# Damping-anisotropy lock-in of a whole-angle gyroscope

**Result.** Let the amplitude decay rates along the two principal damping axes be $\gamma_1>\gamma_2$, with $G=\gamma_1-\gamma_2$. Let $k>0$ be the angular gain and $\Omega$ the constant rotation rate of the case. With matched frequencies and nulled quadrature, the line of vibration locks to the case for $|k\Omega|\le G/2$. Above this threshold it precesses relative to the case at the mean rate

$$\langle\dot\theta\rangle=-\operatorname{sgn}(\Omega)\sqrt{(k\Omega)^2-(G/2)^2}.$$

**Conventions.** The angle $\theta$ runs counterclockwise from axis 1, the more strongly damped axis, to the line of vibration. Angles $\theta$ and $\theta+\pi$ denote the same line. Counterclockwise rotation of the case has $\Omega>0$. A decay rate $\gamma$ means that a free amplitude falls as $e^{-\gamma t}$. The abbreviations are $w=k\Omega$ and $b=G/2$; both are angular rates in rad/s.

The modal coordinates $q_1,q_2$ along the damping axes obey

$$\ddot q_1+\omega^2q_1=2(s-\gamma_1)\dot q_1+2w\dot q_2,$$
$$\ddot q_2+\omega^2q_2=2(s-\gamma_2)\dot q_2-2w\dot q_1.$$

Here $s(t)$ is the real gain of an isotropic velocity feedback that sustains the vibration. The premises are that $\gamma_1,\gamma_2,|s|,|w|\ll\omega$ and that $s$ varies little during one period. Terms of second order in these rates, including the centrifugal term, are dropped.

## Problem 1: the slow equations

Find the equations for the complex amplitudes $A_j$ defined by $q_j=\operatorname{Re}(A_je^{-i\omega t})$ and $\dot q_j=\operatorname{Re}(-i\omega A_je^{-i\omega t})$. Show that nulled quadrature stays nulled.

**Solution.** The averaged equations are

$$\dot A_1=(s-\gamma_1)A_1+wA_2,\qquad \dot A_2=(s-\gamma_2)A_2-wA_1.$$

*Proof.* Write $f_j$ for the right-hand side of the equation for $q_j$. The two definitions are compatible if $\operatorname{Re}(\dot A_je^{-i\omega t})=0$. The equation of motion then gives $\operatorname{Re}(-i\omega\dot A_je^{-i\omega t})=f_j$. Together they yield

$$\dot A_j=\frac{i}{\omega}f_je^{i\omega t}.$$

Each term of $f_j$ contains a velocity, for which

$$\frac{i}{\omega}\dot q_je^{i\omega t}=\frac12\left(A_j-A_j^*e^{2i\omega t}\right).$$

To first order, the amplitudes are constant during one period. The oscillating term averages to zero and $A_j/2$ remains. Multiplication by the coefficients in $f_1$ and $f_2$ gives the slow equations.

The quadrature is measured by $Q=\operatorname{Im}(A_1^*A_2)$. The slow equations give

$$\dot Q=(2s-\gamma_1-\gamma_2)Q,$$

because the rotation terms contribute the imaginary parts of $w|A_2|^2$ and $-w|A_1|^2$, which vanish. Hence $Q=0$ at the start implies $Q=0$ later. ∎

## Problem 2: the law for the angle

For nulled quadrature, derive the motion of the line of vibration and find the feedback that holds its amplitude.

**Solution.** The angle and the amplitude $a$ obey

$$\dot\theta=-w+b\sin2\theta,$$
$$\dot a=a\left(s-\gamma_1\cos^2\theta-\gamma_2\sin^2\theta\right).$$

The amplitude is constant for $s=\gamma_1\cos^2\theta+\gamma_2\sin^2\theta$.

*Proof.* With $Q=0$ the two amplitudes share a phase, so that $A_1=ae^{i\varphi}\cos\theta$ and $A_2=ae^{i\varphi}\sin\theta$. The coefficients of the slow equations are real, so $\varphi$ is constant. Projection of the slow equations perpendicular to the line gives

$$\dot\theta=\frac{e^{-i\varphi}}{a}\left(\cos\theta\,\dot A_2-\sin\theta\,\dot A_1\right)
=(\gamma_1-\gamma_2)\sin\theta\cos\theta-w.$$

Since $\gamma_1-\gamma_2=2b$, this is the stated law. Projection along the line gives $\dot a$. The feedback gain $s$ cancels from $\dot\theta$, so the angle law holds both in free decay and at constant amplitude. ∎

## Problem 3: the locked state

Find the range of rates for which the pattern locks, its resting angle and its rate of approach.

**Solution.** The pattern locks for $|w|\le b$. For $|w|<b$ the stable angle is

$$\theta_s=\frac{\pi}{2}-\frac12\arcsin\frac{w}{b},$$

and small deviations decay at the rate $\lambda=2\sqrt{b^2-w^2}$.

*Proof.* Rest requires $\sin2\theta=w/b$, which has a real solution if and only if $|w|\le b$. For $|w|<b$ there are two resting lines, $\theta_s$ and $\theta_u=\frac12\arcsin(w/b)$. A small deviation $\delta$ obeys $\dot\delta=2b\cos2\theta\,\delta$, with the cosine taken at rest. At $\theta_s$ the cosine is $-\sqrt{1-w^2/b^2}$, which gives decay at the rate $\lambda$. At $\theta_u$ it has the opposite sign, and the deviation grows.

Between neighbouring resting angles $\dot\theta$ keeps its sign. Every line that starts away from $\theta_u$ therefore moves to $\theta_s$, and a line exactly at $\theta_u$ stays there.

For $|w|=b$ the two resting lines merge. The rate $\dot\theta$ then has one sign apart from its zero, so the line approaches the merged position after a turn of less than $\pi$, or rests there from the start. In every case the total turn is bounded and the long-time mean rate is zero. ∎

## Problem 4: the mean rate above threshold

Find the mean precession rate for $|w|>b$.

**Solution.** The line turns through $\pi$ in the time

$$T=\frac{\pi}{\sqrt{w^2-b^2}},$$

so the mean speed is $\pi/T=\sqrt{w^2-b^2}$.

*Proof.* Take $w>b$ first. Then $\dot\theta<0$ at every angle, and

$$T=\int_{-\pi/2}^{\pi/2}\frac{d\theta}{w-b\sin2\theta}.$$

Set $u=\tan\theta$, for which $d\theta=du/(1+u^2)$ and $\sin2\theta=2u/(1+u^2)$. Completing the square gives

$$T=\int_{-\infty}^{\infty}\frac{du}{wu^2-2bu+w}
=\int_{-\infty}^{\infty}\frac{du}{w(u-b/w)^2+(w^2-b^2)/w}.$$

For positive $p$ and $r$, $\int_{-\infty}^{\infty}dv/(pv^2+r)=\pi/\sqrt{pr}$. Here $pr=w^2-b^2$, which gives $T$. The angle law has period $\pi$ in $\theta$, so each further half-turn takes the same time.

For $w<-b$, the substitution $\theta=-\psi$ turns the law into $\dot\psi=-|w|+b\sin2\psi$. The speed is the same and the direction is reversed. This proves the mean rate stated in the result. ∎

## Problem 5: a quadruple-mass silicon gyroscope

A model quadruple-mass silicon gyroscope has two working modes that obey the equations above. Its decay time is $\tau=2/(\gamma_1+\gamma_2)=$ 150 s. The assumed parameters are a relative anisotropy $G\tau=$ 0.02, an angular gain $k=$ 0.9 and a working frequency of 2000 Hz. Find the lock-in threshold and the response to case rates of 10, 20 and 60 °/h.

**Solution.** The model locks up to a case rate of 15.3 °/h. At the lowest of the three rates the pattern is locked and the mean precession is zero; the other two give a mean precession speed below $k\Omega$.

| Case rate $\Omega$ (°/h) | $k\Omega$ (°/h) | Mean precession speed (°/h) | Speed divided by $k\Omega$ |
|---:|---:|---:|---:|
| 10 | 9 | 0 | 0 |
| 20 | 18 | 11.6 | 0.645 |
| 60 | 54 | 52.2 | 0.967 |

*Derivation.* The difference of the decay rates is $G=$ 0.02$/\tau=$ 1.33 × 10⁻⁴ s⁻¹. The decay times along the two axes are $1/\gamma_1=$ 148.5 s and $1/\gamma_2=$ 151.5 s. The threshold follows from $k\Omega_L=G/2$:

$$\Omega_L=\frac{G}{2k}.$$

In rad/s this is 7.41 × 10⁻⁵, and $G/2$ corresponds to 13.8 °/h.

The premise of slow rates is met: the mean decay rate divided by $\omega$ is 5.31 × 10⁻⁷, and the largest $k\Omega$ divided by $\omega$ is 2.08 × 10⁻⁸.

At 10 °/h, Problem 3 gives a stable line at $\theta_s=$ 69.6°. Small deviations from it decay with the time constant $1/\lambda=$ 9920 s.

At 20 °/h, the instantaneous precession speed varies between $w-b=$ 4.25 °/h and $w+b=$ 31.8 °/h. Problem 4 gives a half-turn time of 15.5 h, and hence the mean speed in the table. The entry for 60 °/h follows from the same formula.

Below, at and above the threshold, the angle law has two, one and no resting lines, respectively. The figure shows this by plotting $\dot\theta$ against $\theta$ for case rates of 10 °/h, $\Omega_L$ and 20 °/h, with $\tau=$ 150 s, $G\tau=$ 0.02 and $k=$ 0.9 held fixed. The lowest case rate gives a curve that crosses zero downwards at the stable angle $\theta_s$, the threshold curve only touches zero, and the curve for the highest stays below zero, so the line keeps turning.

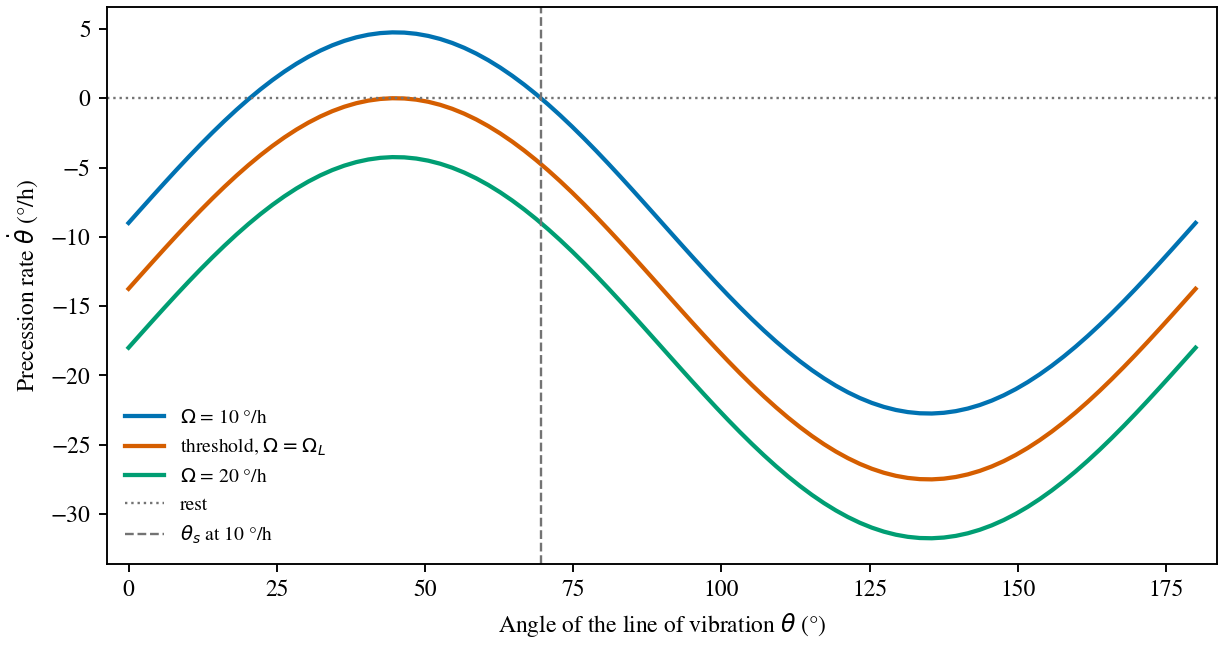

Above threshold, the mean speed determines the magnitude of the case rate when $G$ and $k$ are known:

$$|\Omega|=\frac1k\sqrt{\langle\dot\theta\rangle^2+\left(\frac G2\right)^2}.$$

In the locked state the mean speed is zero for every $|\Omega|\le\Omega_L$, so it does not determine the case rate.